Spin-free density matrices and the expectation value of Ŝ²

1. Premises and definitions

(P1) The electrons occupy a finite set of orthonormal spatial orbitals φ_p, the same for both spins. The letters p, q, r, s label orbitals, and μ, ν, κ, λ label the spin functions α and β. The creation and annihilation operators obey

a_pμ a†_qν + a†_qν a_pμ = δ_pq δ_μν,   (1)

while two creation operators, or two annihilation operators, anticommute.

(P2) The state Ψ is normalised and has a definite electron number N. Angle brackets denote expectation values in this state.

(P3) Spin is measured in units of ħ. The spin of one electron is τ/2, where τ_x, τ_y, τ_z are the Pauli matrices.

The spin-summed excitation operators, the orbital occupation operators and the number operator are

E_pq = Σ_μ a†_pμ a_qμ,   n̂_p = E_pp,   N̂ = Σ_p n̂_p.   (2)

The spin-free one- and two-particle reduced density matrices (1-RDM and 2-RDM) are

γ_pq = ⟨E_pq⟩,   Γ_pqrs = ⟨e_pqrs⟩,   with e_pqrs = E_pq E_rs − δ_qr E_ps.   (3)

Since the adjoint of E_pq is E_qp, the matrix γ is Hermitian. The orbitals in which it is diagonal are the natural orbitals, and its eigenvalues are their occupation numbers.

Inserting the spin matrices into (2) defines a vector operator T(pq), whose orbital trace is the total spin:

T_k(pq) = (1/2) Σ_μν (τ_k)_μν a†_pμ a_qν,   Ŝ_k = Σ_p T_k(pp),   k = x, y, z.   (4)

We write T₊ = T_x + iT_y and T₋ = T_x − iT_y, and likewise Ŝ₊ and Ŝ₋. Then T₊(pq) = a†_pα a_qβ and T₋(pq) = a†_pβ a_qα. The spin density matrix is

Q_pq = 2⟨T_z(pq)⟩ = ⟨a†_pα a_qα − a†_pβ a_qβ⟩.   (5)

The spin density, meaning the α density minus the β density, is Σ_pq Q_pq φ_p* φ_q. The diagonal element Q_pp is the spin population of orbital p.

2. The 2-RDM in normal order

By (1),

a†_pμ a_qμ a†_rν a_sν = δ_qr δ_μν a†_pμ a_sν − a†_pμ a†_rν a_qμ a_sν.

Sum over μ and ν. The left side becomes E_pq E_rs and the first term on the right becomes δ_qr E_ps. Interchanging the two annihilation operators in the last term removes its minus sign, so

e_pqrs = Σ_μν a†_pμ a†_rν a_sν a_qμ.   (6)

Thus p and q belong to one electron, and r and s to the other. Interchanging both the creation and the annihilation operators in (6) gives e_pqrs = e_rspq.

The 2-RDM has two traces. The direct trace follows from (3) and fixes the normalisation:

Σ_pr Γ_pprr = ⟨N̂² − N̂⟩ = N(N − 1).

The exchange trace is

X = Σ_pq Γ_pqqp.   (7)

The next two sections show that X and N determine ⟨Ŝ²⟩.

3. The Dirac identity

For two spins 1/2, the square of the total spin is

[τ(1) + τ(2)]²/4 = 3/2 + τ(1)·τ(2)/2.

It equals 2 on the three triplet states and 0 on the singlet. Hence τ(1)·τ(2) equals 1 on the triplet and −3 on the singlet. The operator P that exchanges the two spins equals +1 on the symmetric triplet states and −1 on the antisymmetric singlet. These four states span the two-spin space, so

τ(1)·τ(2) = 2P − 1.   (8)

This is the Dirac identity. Take its matrix element between ⟨μκ| and |νλ⟩, using P|νλ⟩ = |λν⟩:

Σ_k (τ_k)_μν (τ_k)_κλ = 2δ_μλ δ_κν − δ_μν δ_κλ.   (9)

4. The expectation value of Ŝ²

Form the scalar product of two operators (4):

T(pq)·T(rs) = (1/4) Σ_μνκλ [Σ_k (τ_k)_μν (τ_k)_κλ] a†_pμ a_qν a†_rκ a_sλ.

The first term of (9) sets λ = μ and κ = ν. The second sets ν = μ and λ = κ, which produces two spin-summed operators. Therefore

T(pq)·T(rs) = (1/2) Σ_μν a†_pμ a_qν a†_rν a_sμ − (1/4) E_pq E_rs.

In the remaining sum replace a_qν a†_rν by δ_qr − a†_rν a_qν. The term with δ_qr no longer contains ν, so the sum over ν supplies a factor 2. The other term has the form (6) with q and s interchanged:

Σ_μν a†_pμ a_qν a†_rν a_sμ = 2δ_qr E_ps − e_psrq.

Substitution gives

T(pq)·T(rs) = δ_qr E_ps − (1/2) e_psrq − (1/4) E_pq E_rs.   (10)

Every operator on the right is spin-free. Now put s = r and sum over r. On the left T(rr) sums to Ŝ. On the right δ_qr E_pr sums to E_pq, and E_rr sums to N̂. Since E_pq conserves the electron number it commutes with N̂, and

T(pq)·Ŝ = (1 − N̂/4) E_pq − (1/2) Σ_r e_prrq.   (11)

Finally put q = p, sum over p, and rename r as q:

Ŝ² = N̂ − N̂²/4 − (1/2) Σ_pq e_pqqp.   (12)

This operator identity holds for every electron number. By (P2), N̂ may be replaced by N in the expectation value, and the result is

⟨Ŝ²⟩ = −N(N − 4)/4 − (1/2) Σ_pq Γ_pqqp.   (13)

The derivation used (P1) to (P3). It did not require Ψ to be an eigenstate of Ŝ², of Ŝ_z or of a Hamiltonian. If Ψ does have spin S, then ⟨Ŝ²⟩ = S(S + 1), and (13) becomes a sum rule for the 2-RDM:

X = −N(N − 4)/2 − 2S(S + 1).   (14)

5. Commutators with the total spin

Let i, j, m, n label spin orbitals. From (1),

[a†_i a_j, a†_m a_n] = δ_jm a†_i a_n − δ_in a†_m a_j.

Multiplying by A_ij B_mn and summing shows that the commutator of the one-electron operators with matrices A and B is the one-electron operator with matrix AB − BA.

Each matrix needed here is a product of an orbital factor and a spin factor. For E_pq these are |p⟩⟨q| and the unit matrix. For T_k(pq) they are |p⟩⟨q| and τ_k/2. For Ŝ_k they are the unit matrix and τ_k/2. A commutator with Ŝ_k therefore leaves the orbital factor unchanged and acts on the spin factor. A unit spin factor commutes with every τ_k, and e_pqrs is built from the E operators, so

[Ŝ_k, E_pq] = 0,   [Ŝ_k, e_pqrs] = 0.   (15)

The spin factors of T₊, T₋ and 2T_z are |α⟩⟨β|, |β⟩⟨α| and |α⟩⟨α| − |β⟩⟨β|. The commutator of the first with the second is the third. With the labels pq suppressed,

[Ŝ₋, T₋] = 0,   [Ŝ₊, T₋] = 2T_z,   [T₊, Ŝ₋] = 2T_z.   (16)

The orbital trace of the second relation is [Ŝ₊, Ŝ₋] = 2Ŝ_z. Inserted into Ŝ² = Ŝ_z² + (Ŝ₊Ŝ₋ + Ŝ₋Ŝ₊)/2, it gives

Ŝ² = Ŝ₋Ŝ₊ + Ŝ_z(Ŝ_z + 1).   (17)

If Ψ has Ŝ_z eigenvalue M, then ⟨Ŝ²⟩ − M(M + 1) is the squared norm of Ŝ₊Ψ. Consequently, when (13) yields M(M + 1) for such a state with M ≥ 0, Ŝ₊Ψ vanishes and Ψ is a pure spin state with S = M.

6. The spin-free matrices within a multiplet

(P4) A multiplet of spin S consists of 2S + 1 orthonormal N-electron states |M⟩, where M stands for M_S and runs from −S to S in unit steps. With the Condon–Shortley phases,

Ŝ_z|M⟩ = M|M⟩,   Ŝ₋|M⟩ = c_M |M−1⟩,   Ŝ₊|M−1⟩ = c_M |M⟩,

c_M = √[S(S + 1) − M(M − 1)].   (18)

The coefficient c_M is positive for −S < M ≤ S. It vanishes for M = −S and M = S + 1, which ends the ladder.

Let O be an operator that commutes with Ŝ₊. Because Ŝ₊ is the adjoint of Ŝ₋,

c_M² ⟨M−1|O|M−1⟩ = ⟨M|Ŝ₊ O Ŝ₋|M⟩ = ⟨M|O Ŝ₊Ŝ₋|M⟩ = c_M² ⟨M|O|M⟩.

For M > −S we may divide by c_M². Neighbouring components then have equal expectation values, and by descent from M = S so do all components. By (15) this applies to O = E_pq and O = e_pqrs:

γ_pq(M) = γ_pq(S),   Γ_pqrs(M) = Γ_pqrs(S).   (19)

All components of a multiplet therefore share their natural orbitals and occupation numbers. They also share the expectation value of any linear combination of the E_pq and e_pqrs, such as a spin-free Hamiltonian.

7. The spin density within a multiplet

Fix p and q, let S > 0, and define

f_M = ⟨M|T_z|M⟩,   g_M = ⟨M−1|T₋|M⟩,

where g_M is needed for −S < M ≤ S. Take the first relation of (16) between ⟨M−2| and |M⟩. The adjoint of (18) gives ⟨M−2|Ŝ₋ = c_(M−1) ⟨M−1|, so

c_(M−1) g_M − c_M g_(M−1) = 0.

The ratio g_M/c_M thus has one value b throughout the multiplet. For S = 1/2 there is a single ratio, which defines b.

Next take the expectation value of the second relation of (16) in |M⟩:

2f_M = c_M g_M − c_(M+1) g_(M+1) = b [c_M² − c_(M+1)²].

At either end of the ladder the absent term has a vanishing coefficient c, so this equation holds there too. By (18) the bracket equals −M(M − 1) + (M + 1)M = 2M. Hence f_M = bM, and since Q_pq = 2f_M,

Q_pq(M) = (M/S) Q_pq(S).   (20)

The spin density is linear in Q and scales by the same factor at every point. It vanishes for M = 0 and changes sign when M is reversed. For a singlet, both ladder operators annihilate the state, and the second relation of (16) gives Q = 0 directly.

8. The spin density from the spin-free matrices

The remaining unknown Q_pq(S) follows from (11). Write

T·Ŝ = T_z Ŝ_z + (T₊Ŝ₋ + T₋Ŝ₊)/2

and take the expectation value in the top component M = S. The first term gives S f_S. The term T₋Ŝ₊ gives zero, because Ŝ₊|S⟩ = 0. By (16), T₊Ŝ₋ = Ŝ₋T₊ + 2T_z, and ⟨S|Ŝ₋ = 0, so T₊Ŝ₋/2 contributes f_S. Altogether

⟨S|T(pq)·Ŝ|S⟩ = (S + 1) f_S = (S + 1) Q_pq(S)/2.

Equate this to the expectation value of (11) and use (19) and (20). Under (P1) to (P4), with S > 0,

Q_pq(M) = M [(2 − N/2) γ_pq − Σ_r Γ_prrq] / [S(S + 1)].   (21)

As a check, take the trace. By (13) the square bracket in the numerator sums to 2S(S + 1). Thus Σ_p Q_pp = 2M, the number of α electrons minus the number of β electrons.

9. Evaluating the exchange elements

Equation (3) with all indices equal, and equation (10) with q = p and s = r ≠ p, give

e_pppp = n̂_p(n̂_p − 1),

e_prrp = −n̂_p n̂_r/2 − 2 T(pp)·T(rr)   for p ≠ r.   (22)

Here T(pp) is the spin of orbital p. It leaves all orbital occupations unchanged, and it annihilates a state in which p is empty or doubly occupied. The operators (22) therefore have no matrix elements between configurations with different occupations. In a sum of such configurations, Γ_prrp is the average of their separate values, weighted by the squared moduli of the coefficients.

For one configuration, (22) gives these rules:

• Γ_pppp is 2 if p is doubly occupied, and 0 otherwise.
• For p ≠ r, Γ_prrp is 0 if either orbital is empty.
• It is −2 if both are doubly occupied.
• It is −1 if one is doubly and the other singly occupied.
• It is −⟨P_pr⟩ if both are singly occupied, where P_pr exchanges their spins.

The last rule follows from (8), since −1/2 − 2(2P_pr − 1)/4 = −P_pr.

As a check, consider a determinant with m doubly occupied orbitals, u unpaired α electrons and d unpaired β electrons. Here ⟨P_pr⟩ is 1 for equal spins and 0 for opposite spins. Counting ordered pairs of orbitals,

X = 2m − 2m(m − 1) − 2m(u + d) − u(u − 1) − d(d − 1).

With N = 2m + u + d, equation (13) reduces to

⟨Ŝ²⟩ = (u − d)²/4 + (u + d)/2.

For d = 0 this is S(S + 1) with S = u/2. For u = d = 1 it is 1, the mean of the singlet and triplet values.

Closed shells also drop out for a correlated state. Add a doubly occupied orbital to any N-electron state. Its diagonal element is 2, and by (22) each of its two elements with another orbital p is −⟨n̂_p⟩. So X changes by 2 − 2N, and −X/2 changes by N − 1. The first term of (13) changes by

−[(N + 2)(N − 2) − N(N − 4)]/4 = 1 − N.

The two changes cancel. Equation (13) may therefore be evaluated within an active space, with N the number of active electrons.

10. Numerical illustration: a model of triplet O₂

Place the bond along z, with the origin at its midpoint. The four orbitals formed from the 1s and 2s shells are kept doubly occupied. The active space holds N = 8 electrons in the six orbitals formed from the 2p shells. These are σg, the bonding πu pair xu and yu, the antibonding πg pair xg and yg, and σu.

Take Ψ as a sum of five configurations with M = 1. Their weights, the squared moduli of the coefficients, are assumed parameters, so the populations found below are those of the model. The occupations are listed in the order σg, xu, yu, xg, yg, σu.

I:     2 2 2 1 1 0     weight w₁ = 0.88
II:    0 2 2 1 1 2     weight w₂ = 0.02
III:   2 1 1 2 2 0     weight w₃ = 0.04
IV:    1 1 2 2 1 1     weight w₄ = 0.03
V:     1 2 1 1 2 1     weight w₄ = 0.03

The normalisation is w₁ + w₂ + w₃ + 2w₄ = 1.

In I, II and III the two unpaired spins are αα, so ⟨P⟩ = 1. In IV and V order the open shells as σg, σu, πu, πg, and assume the spin function

χ = (αααβ + ααβα − αβαα − βααα)/2.

Raising any one of its four terms gives αααα, and the coefficients add to zero, so Ŝ₊χ = 0. Since Ŝ₊ also annihilates αα, (17) shows that Ψ is a triplet.

The function χ is symmetric in its first two spins and in its last two, so ⟨P⟩ = 1 for the σ pair and for the π pair. Exchanging a σ spin with a π spin leaves two terms in place and interchanges two terms of opposite sign. For these pairs ⟨P⟩ = (1 + 1 − 1 − 1)/4 = 0.

Natural orbitals. Under the reflections of x, y and z the orbitals have the parities

σg (+,+,+),   xu (−,+,+),   yu (+,−,+),
xg (−,+,−),   yg (+,−,−),   σu (+,+,−).

Multiplying the parities of the open shells gives (−,−,+) for each configuration, so Ψ is an eigenstate of all three reflections. No two orbitals have the same set of parities. For p ≠ q the operators E_pq and T_z(pq) therefore change sign under at least one reflection, and their expectation values vanish. Hence γ and Q are diagonal. The six orbitals are natural orbitals, and γ_pp is the weighted mean of the occupations listed above.

Exchange elements. Write G(p,q) = Γ_pqqp, which is symmetric because e_pqrs = e_rspq. The rules of Section 9 give

G(σg,σg) = 2(w₁ + w₃)
G(σu,σu) = 2w₂
G(xu,xu) = 2(w₁ + w₂ + w₄)
G(xg,xg) = 2(w₃ + w₄)
G(σg,σu) = −2w₄
G(σg,xu) = −(2w₁ + w₃ + w₄)
G(σg,xg) = −(w₁ + 2w₃ + w₄)
G(σu,xu) = −(2w₂ + w₄)
G(σu,xg) = −(w₂ + w₄)
G(xu,yu) = −(2w₁ + 2w₂ + w₃ + 2w₄)
G(xg,yg) = −(w₁ + w₂ + 2w₃ + 2w₄)
G(xu,xg) = −1
G(xu,yg) = −(1 + w₄).

The other elements follow by interchanging x and y, which interchanges the equally weighted configurations IV and V. With columns in the same order as rows, the matrix is

σg:   1.84   -1.83   -1.83   -0.99   -0.99   -0.06
xu:   -1.83   1.86   -1.90   -1.00   -1.03   -0.07
yu:   -1.83   -1.90   1.86   -1.03   -1.00   -0.07
xg:   -0.99   -1.00   -1.03   0.14   -1.04   -0.05
yg:   -0.99   -1.03   -1.00   -1.04   0.14   -0.05
σu:   -0.06   -0.07   -0.07   -0.05   -0.05   0.04

Total spin. The sum of all entries is X = -20.00, and (13) gives

⟨Ŝ²⟩ = -8.00 + 10.00 = 2.00,

which is S(S + 1) for S = 1. Restoring the four closed shells one at a time changes X to -100 and N to 16. Equation (13) then gives 2.00 again.

Spin populations. Let R_p = Σ_q G(p,q) be a row sum. For N = 8 and S = 1, equation (21) reads

Q_pp(M) = −M (2γ_pp + R_p)/2.

For M = 1 the values per orbital are

σg:       γ_pp = 1.90,   R_p = -3.86,   Q_pp = 0.030
xu, yu:   γ_pp = 1.93,   R_p = -3.97,   Q_pp = 0.055
xg, yg:   γ_pp = 1.07,   R_p = -3.97,   Q_pp = 0.915
σu:       γ_pp = 0.10,   R_p = -0.26,   Q_pp = 0.030

Over all six orbitals the occupations add to 8.00 and the spin populations to 2.00.

The spin populations can also be counted directly from the spin functions. An open shell contributes 1 in I, II and III. In χ each position holds α in three terms and β in one, so it contributes (3 − 1)/4 = 1/2. Each σ orbital thus has w₄ = 0.03, each πu orbital has w₃ + w₄/2 = 0.055, and each πg orbital has w₁ + w₂ + w₄/2 = 0.915. These agree with the values obtained from the spin-free matrices.

The plot below shows the occupation and the spin population of one πu and one πg orbital for M = 1 as w₃ grows at the expense of w₁, with w₂ = 0.02 and w₄ = 0.03 held fixed and the assumed value w₃ = 0.04 marked. Configuration III moves electrons from πu to πg and an equal amount of spin population the opposite way, from πg to πu. The occupations therefore still add to N and the spin populations to 2M at every weight.

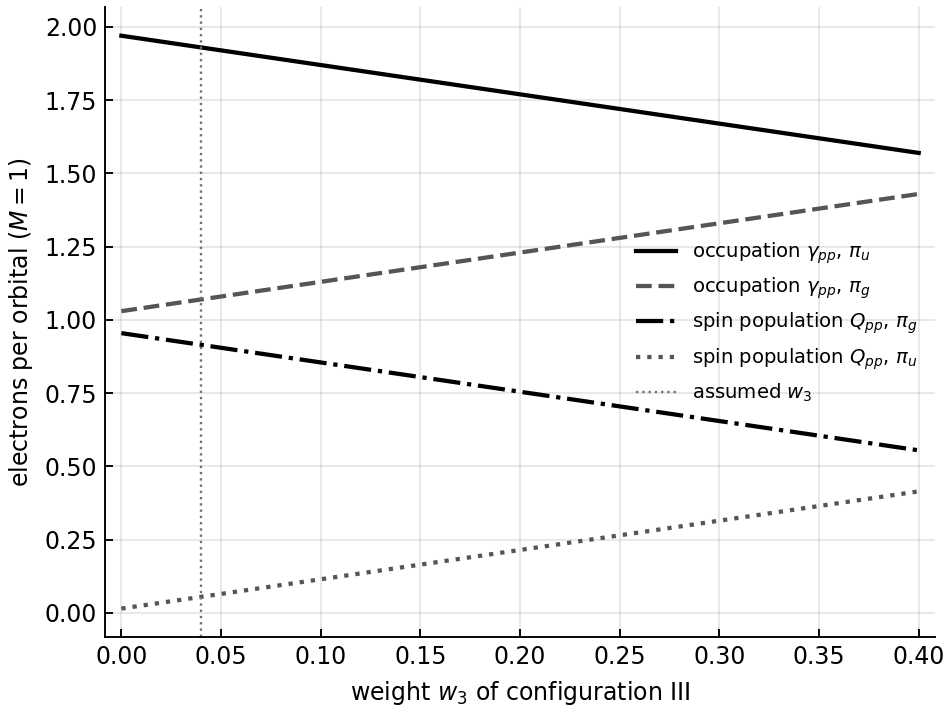

By (19), the components M = 0 and M = −1 have the same matrix G, the same natural occupations and the same ⟨Ŝ²⟩ = 2. By (20), the spin population of each πg orbital is 0.915 for M = 1, zero for M = 0 and -0.915 for M = −1.